# Choosing one oxide for a range of charge

Suppose a transistor must work at every sheet density $N_s$ from 4 to 7 × 10¹² cm⁻². Band filling may cost at most 10 % of the oxide capacitance $C_{ox}$, and filling plus oxide at most 0.5 V of overdrive; the charge's depth inside the film has its own budget. The curves come from a subband model of a 36 Å semiconductor film at 300 K.

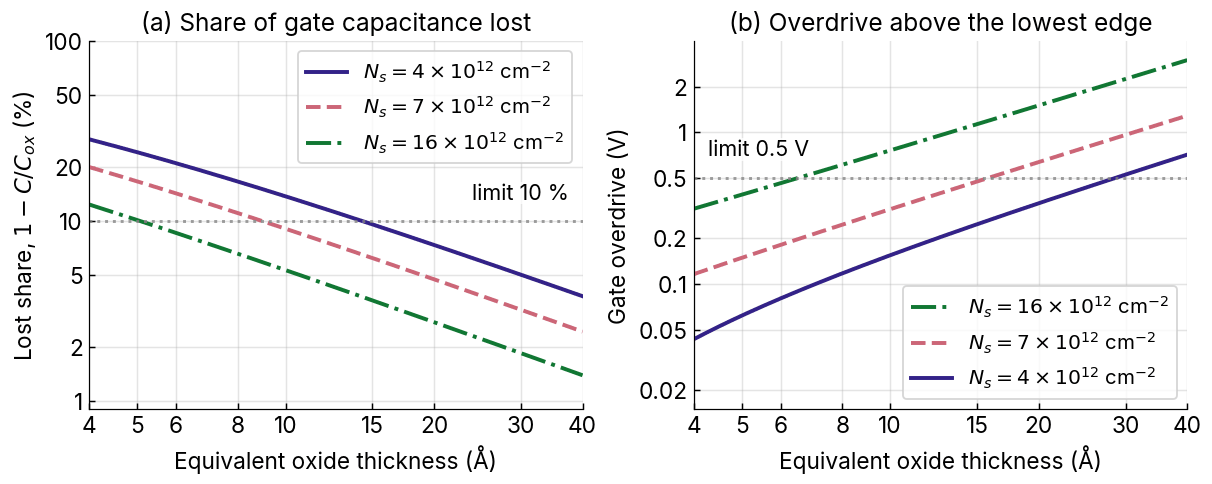

## Find the floor, then the ceiling

In (a), acceptable designs lie to the right of each crossing with the dotted line. A thicker oxide lowers $C_{ox}$, so the film's finite quantum capacitance in series costs a smaller share. The lowest density is the strictest here: follow the solid blue curve to 10 % and note the thickness.

In (b), acceptable designs lie to the left, since a thicker oxide needs more voltage for the same charge. Now the highest density is the strictest: follow the dashed salmon curve to 0.5 V.

**15 Å** fits between the two thicknesses.

Extending the range to 16 × 10¹² cm⁻² closes the window: at the blue floor, the green curve already needs about 1.1 V.

If these limits had to cover charge depth too, a depth worth just 0.2 Å of oxide would close the original window.

Run time: a run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
